# End and junction states in armchair ribbons, counted by winding numbers

## Premises and labels

I use one $\pi$ orbital per carbon atom, orthogonal orbitals, nearest-neighbour hopping of equal strength $t>0$ on every bond, and equal on-site energies, which I take as the zero of energy. I write the hopping matrix element as $+t$. Changing the sign of all amplitudes on one sublattice turns it into $-t$, so the sign affects neither energies nor counts.

The ribbon runs along $x$. Its width $N$ is the number of dimer rows, labelled $j=1,\dots,N$, and I take $N$ odd. Each dimer is a bond parallel to $x$, with atom A on the left and atom B on the right. Dimers sit in columns $m$, and neighbouring columns hold rows of opposite parity. Atom $B(m,j)$ is bonded to

- $A(m,j)$, inside its dimer;
- $A(m+1,j-1)$ and $A(m+1,j+1)$, where these rows exist.

Every bond joins A to B, so with $h$ mapping B amplitudes to A amplitudes

$$H=\begin{pmatrix}0&h\\ h^\dagger&0\end{pmatrix}.$$

A zero-energy state can therefore be chosen on one sublattice: $h\psi_B=0$ or $h^\dagger\psi_A=0$.

## Step 1: the transverse modes form SSH chains and separate dimers

The missing rows $0$ and $N+1$ impose zero amplitude there. I take

$$\phi_r(j)=\sin(\theta_r j),\qquad \theta_r=\frac{r\pi}{N+1}.$$

Then

$$\phi_r(j-1)+\phi_r(j+1)=2\cos\theta_r\,\phi_r(j),$$

so hopping between columns preserves $r$.

A column holds rows of one parity, so I must check how many modes are independent. The standard sine sums are, for $1\le r,s\le N$,

$$\sum_{j=1}^{N}\phi_r\phi_s=\frac{N+1}{2}\delta_{rs},\qquad \sum_{j=1}^{N}(-1)^j\phi_r\phi_s=-\frac{N+1}{2}\delta_{r+s,N+1}.$$

Half their sum and half their difference give the sums over even and odd rows. For $r,s\le(N-1)/2$ both equal $\frac{N+1}{4}\delta_{rs}$. These modes are thus orthogonal in every column, with the same norm in every column. They fill the $(N-1)/2$ even rows. The odd rows number one more, and the extra mode there is $r=(N+1)/2$, which vanishes on even rows.

For $1\le r\le(N-1)/2$ the ribbon therefore splits into chains

$$\cdots A(m)\;\overset{t}{-}\;B(m)\;\overset{2t\cos\theta_r}{-}\;A(m+1)\;\overset{t}{-}\;B(m+1)\cdots$$

These are Su–Schrieffer–Heeger (SSH) chains. The middle mode $r=(N+1)/2$ consists of separate dimers with energies $\pm t$.

Let $u_r=2\cos\theta_r$ and let $q$ be the phase advance per column. With $\psi(m)\propto e^{iqm}$,

$$h_r(q)=t\left(1+u_re^{-iq}\right),\qquad E_r=\pm t\sqrt{1+u_r^2+2u_r\cos q}.$$

The smallest positive energy of a chain is $t|1-u_r|$. It vanishes when $\theta_r=\pi/3$, that is, $r=(N+1)/3$. From here on I assume that $N+1$ is not divisible by 3, so the ribbon is gapped.

## Step 2: the winding number for the dimer cell

With the dimer as unit cell, I define

$$w_r=\frac{i}{2\pi}\int_0^{2\pi}dq\,\frac{d}{dq}\ln h_r(q)
=\frac1{2\pi}\int_0^{2\pi}dq\,\frac{u_re^{-iq}}{1+u_re^{-iq}}.$$

The curve $1+u_re^{-iq}$ is a circle of radius $u_r$ around 1. It encloses the origin when $u_r>1$ and does not when $u_r<1$. Hence $w_r=1$ for $r<(N+1)/3$ and $w_r=0$ for larger $r$. The separate dimers have $h=t$ and no winding. The total is

$$\nu_N=\#\left\{r\ge1:\ r<\frac{N+1}{3}\right\}.$$

This number refers to a cell that keeps dimers whole. A different cell can give a different integer, so I must keep the cell fixed when I compare two ribbons.

## Step 3: the closed-ring zigzag end

I let the ribbon occupy the right half-space. Column 0 contributes B atoms alone, on the even rows $2,4,\dots,N-1$. Whole dimers follow from column 1, which holds the odd rows. Every B atom of column 0 has two A neighbours, and the corner atoms $A(1,1)$ and $A(1,N)$ each have two B neighbours. All rings at the end are closed.

For $r\le(N-1)/2$ the chain begins with the bond $u_rt$:

$$B(0)\;\overset{u_rt}{-}\;A(1)\;\overset{t}{-}\;B(1)\;\overset{u_rt}{-}\;A(2)\cdots$$

The zero-energy equation at $A(m+1)$ is

$$\psi_B(m+1)+u_r\psi_B(m)=0,$$

so

$$\psi_B(m,j)=(-2\cos\theta_r)^m\sin(\theta_rj).$$

This is normalisable when $2\cos\theta_r<1$, or $r>(N+1)/3$. On sublattice A, the equation at $B(0)$ gives $\psi_A(1)=0$, and the equations at $B(1),B(2),\dots$ then make all other A amplitudes zero. The middle mode is absent from column 0 and begins with a whole dimer, so it adds no zero mode.

The zigzag end thus binds one state for each integer $r$ with

$$\boxed{\frac{N+1}{3}<r<\frac{N+1}{2}}$$

Their number is $z_N=(N-1)/2-\nu_N$. For the two widths I need:

| $N$ | modes with $w_r=1$ | $\nu_N$ | end-state modes | $z_N$ |
|---|---|---|---|---|
| 7 | $r=1,2$ | 2 | $r=3$ | 1 |
| 9 | $r=1,2,3$ | 3 | $r=4$ | 1 |

## Step 4: a junction binds the difference of winding numbers

I join a 7-ribbon on the left to a 9-ribbon on the right, with a common centre line. In the row labels of the 9-ribbon, the 7-ribbon occupies rows 2 to 8. Its own labels are $j'=j-1$. Even columns hold odd $j$. Column 0 is the first to contain rows 1 and 9, and all dimers are whole.

Let $n_A$ and $n_B$ be the numbers of normalisable zero modes on the two sublattices. Their difference is the index

$$n_A-n_B=\dim\ker h^\dagger-\dim\ker h.$$

I cut the bonds between columns $-1$ and 0. What remains is two half-ribbons that end in whole dimers.

**Right half, width 9.** In mode $r$, a zero mode on A obeys

$$\psi_A(m)+u_r\psi_A(m+1)=0.$$

It decays to the right when $u_r>1$. On B, the first equation gives $\psi_B(0)=0$, and all later amplitudes vanish. This half contributes $+\nu_9$ to the index.

**Left half, width 7.** Reflection in $x$ exchanges A and B, so this half contributes $-\nu_7$.

The index is well defined. On the right half $h_r/t=1+u_rS$, where the shift $S$ preserves the norm, and therefore

$$\|(1+u_rS)\psi\|\ge|1-u_r|\,\|\psi\|.$$

With the gap open and finitely many modes, $h$ has closed range and finite-dimensional kernels, so it is a Fredholm operator. The left half follows by taking the adjoint. Restoring the cut bonds adds an operator of finite rank, and the index of a Fredholm operator does not change under such an addition. Hence

$$\boxed{n_A-n_B=\nu_9-\nu_7=1}$$

The same argument covers other gapped odd widths when a cut can separate the junction into whole-dimer half-ribbons.

The difference of the zigzag end counts would be $z_9-z_7=0$. That subtraction mixes two cells. The first column of a zigzag end holds even $j'$ in the 7-ribbon, which is odd $j$, but it holds even $j$ in the 9-ribbon. The dimer cell is common to both sides, so it gives the junction count.

## Step 5: no extra pair of zero modes

The index fixes a difference, so I still have to find $n_A$ itself. On the right, a decaying A state has in column 0

$$\psi_A(0,j)=\sum_{r=1}^{3}c_r\sin\frac{r\pi j}{10}.$$

The equations at $B(-1,j)$ then give, for $j=2,4,6,8$,

$$\psi_A(-1,j)=-\sum_{r=1}^{3}2c_r\cos\frac{r\pi}{10}\,\sin\frac{r\pi j}{10}.$$

Each further column to the left multiplies the 7-ribbon component $r'$ by $-2\cos(r'\pi/8)$. Components $r'=1,2$ grow and must be absent. Component $r'=3$ decays, and $r'=4$ vanishes after one column. With

$$M_{r'r}=\sum_{j=2,4,6,8}\sin\frac{r'\pi(j-1)}{8}\,\sin\frac{r\pi j}{10},$$

the two conditions are $\sum_rM_{r'r}\cos(r\pi/10)\,c_r=0$ for $r'=1,2$.

Under $j\to10-j$ a term changes sign when $r'+r$ is odd, so those elements of $M$ vanish. All terms of $M_{11}$ are positive, and so are all terms of $M_{22}$. The condition for $r'=2$ gives $c_2=0$. The condition for $r'=1$ fixes $c_1$ in terms of $c_3$. One free amplitude remains, so $n_A=1$, and the index gives $n_B=0$. The 7/9 junction binds one zero mode.

## Step 6: the junction superlattice

I now alternate 7- and 9-segments periodically. A 7-to-9 junction binds a state on A. The reflected 9-to-7 junction binds one on B. Each period thus supplies two states, $|A_n\rangle$ and $|B_n\rangle$.

For the low-energy bands I add three premises: the junction states form an orthonormal basis, the other states are left out, and coupling connects neighbouring junctions. Let $t_1$ be the coupling through one kind of segment and $t_2$ the coupling through the other. Both are real because $H$ and the junction states are real. Two states on the same sublattice have no matrix element of $H$ between them. With $k$ the Bloch phase per superlattice period,

$$H_{\rm eff}(k)=\begin{pmatrix}0&t_1+t_2e^{-ik}\\ t_1+t_2e^{ik}&0\end{pmatrix}.$$

Squaring this matrix gives $|t_1+t_2e^{-ik}|^2$ times the identity, and its trace is zero, so

$$\boxed{E_\pm(k)=\pm\sqrt{t_1^2+t_2^2+2t_1t_2\cos k}}$$

The edges follow from $E_+(0)=|t_1+t_2|$ and $E_+(\pi)=|t_1-t_2|$. The gap between the two bands is $2\big||t_1|-|t_2|\big|$.

## Numerical illustration: a 7/9 superlattice on Au(111)

I model the ribbon on Au(111) with an assumed hopping $t$ of 2.7 eV. The gold enters as a uniform on-site energy, which is the zero of energy here, and I include no hybridisation with it. One period has five ribbon cells of width 7 and five of width 9, where a ribbon cell spans two columns. The energies below belong to this model.

I diagonalise the full hopping matrix of one period with Bloch phase $k$. Each outer dimer missing from the 7-segment stays in the matrix as a separate pair at $\pm t$, away from the levels I read off. The lowest positive energies are

- $E_+(0)=$ 0.0697 eV;
- $E_+(\pi)=$ 0.152 eV.

The next positive level at these two phases lies no lower than 0.833 eV. That leaves two levels around zero per period, one for each of its two junctions.

Since $E_+(0)<E_+(\pi)$, the couplings have opposite signs. Their magnitudes follow from the edges:

$$|t|_{\rm larger}=\frac{E_+(\pi)+E_+(0)}{2},\qquad |t|_{\rm smaller}=\frac{E_+(\pi)-E_+(0)}{2}.$$

They are 0.111 eV and 0.0413 eV. The two edges do not tell me which segment carries which coupling. The gap between the junction bands is 0.139 eV.

A third phase checks the band formula. At $k=\pi/2$ it predicts $\sqrt{t_1^2+t_2^2}=$ 0.118 eV, and the full matrix gives 0.117 eV.

The two junction bands are closest at $k=0$ and move apart steadily up to $k=\pi$. The curves show $E_\pm(k)$ from the band formula for five cells of each width and $t=$ 2.7 eV, with couplings of opposite sign and magnitudes 0.111 eV and 0.0413 eV; the points are levels of the full matrix. The points at $k=0$ and $k=\pi$ fix the couplings, so only those at $k=\pi/2$ test the formula.

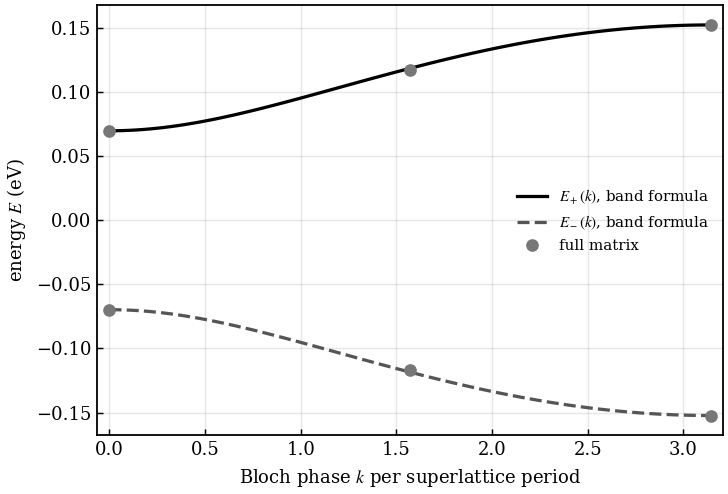

